# The potential of a dangling branch

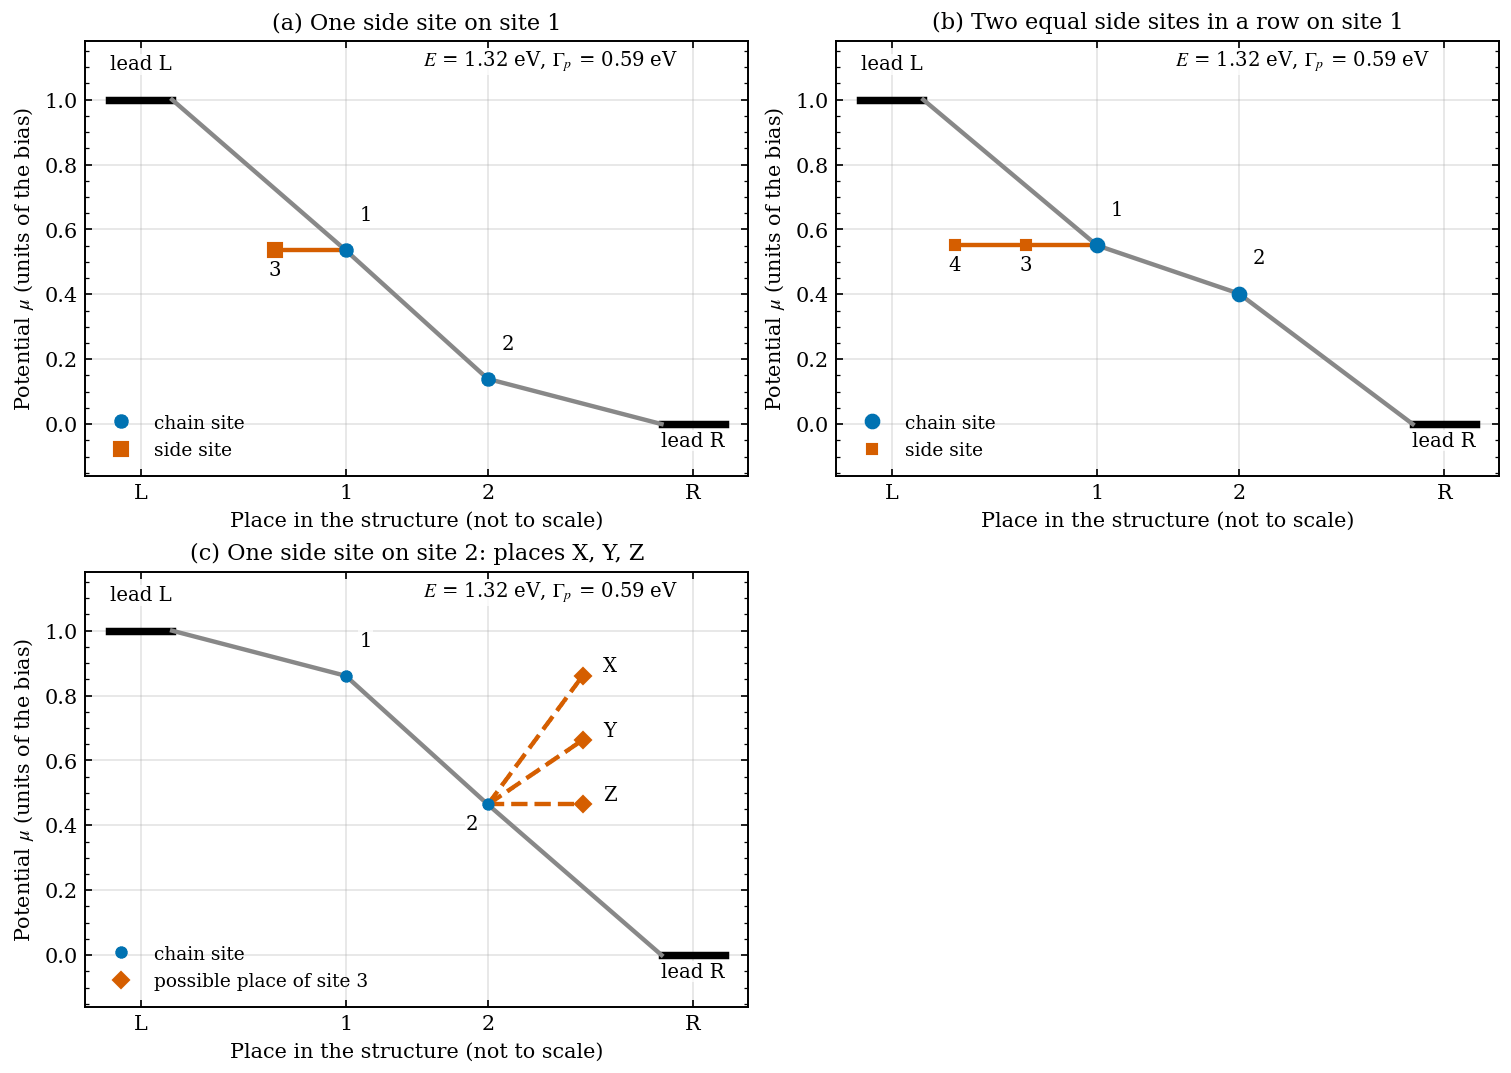

The figure shows model conductors: two chain sites between leads L and R, with side sites attached at one point. Electrons are treated in a tight-binding model at Fermi energy $E$. Each site, side sites included, carries a voltage probe of broadening $\Gamma_p$, which randomises phase but draws no net current. The height of a marker is the potential $\mu$ at which its probe settles, in units of the bias. The grey and orange lines only show which parts are connected.

Follow the orange line in panel (a), then the longer one in panel (b). Both are level, and this is exact:

> **A branch attached at a single site, and touching no lead, takes the potential of that site throughout.**

The reason lies in how the side sites are reached. Let $T_{pq}$ be the transmission between probe $p$ and terminal $q$, which may be a lead or another probe. Zero net current into probe $p$ means

$$\sum_{q\neq p} T_{pq}\,(\mu_p-\mu_q)=0 .$$

Every path from outside the branch to site 3 passes through site 1. Hence $T_{3q}=\lambda\,T_{1q}$, with the same $\lambda$ for every terminal $q$ outside the branch and its junction. Set $\mu_3=\mu_1$: the exchange between the two probes drops out, and the condition for probe 3 becomes $\lambda$ times the condition for probe 1. One potential satisfies both.

The factor $\lambda$ cancels, however large or small it is. For the single side site,

$$\lambda=\frac{t_s^2}{(E-U)^2+\Gamma_p^2/4},$$

where $t_s=1.37$ eV is the hopping to the side site and $U=1.25$ eV its energy. With the values printed in the panel, $\lambda\approx 20$: probe 3 is coupled to the outside twenty times as strongly as probe 1. In panel (b), the presence of site 4 reduces the factor for site 3 to about 0.045. The coupling has changed by a factor of more than 400, and site 3 is still level with its junction.

## What the branch does change

Now compare the blue markers in (a) and (b). Site 2 moves a long way, while site 1 hardly moves. The same proportionality explains the steadiness of site 1. A branch on site 1 multiplies all of that site's transmissions to L, R and site 2 by one common factor, so their relative weights in its current balance stay fixed. For this chain the balance gives

$$\mu_1 = 0.528+0.058\,\mu_2 .$$

Read $\mu_2$ from either panel, insert it, and check the result against the height of site 1. The small coefficient lets site 2 shift by a quarter of the bias while site 1 shifts by less than 0.02.

Site 2 has no such protection, because the branch sits between it and lead L but not between it and lead R. In (a) the side level lies close to $E$, and interference at site 1 largely blocks the way from L; site 2 therefore settles near the potential of R. In (b) the two side sites form levels at $U\pm t_s$, well away from $E$. The block is weakened and site 2 rises.

## A new case

In panel (c) the single side site hangs on site 2 instead. Three places are offered for it: X, level with site 1; Y, halfway; and Z, level with site 2. All exchange with L, R and site 1 now passes through site 2, so the answer is Z. A voltmeter between sites 2 and 3 would read zero, although site 2 itself lies in the middle of a steep descent.

Next, add a second, equal side site behind the first in (c). Where do the four sites settle? The structure is panel (b) with left and right exchanged, so each potential $\mu$ there becomes $1-\mu$. Site 2 and both side sites lie together at about 0.45, close to where site 2 was before. Site 1 drops to about 0.60.

The rule needs the single attachment. If site 3 were also bonded to the other chain site, two amplitudes would add at it, and their sum would in general no longer be the same multiple of $T_{1q}$ for each terminal. The branch could then float at a potential of its own.

Timing: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
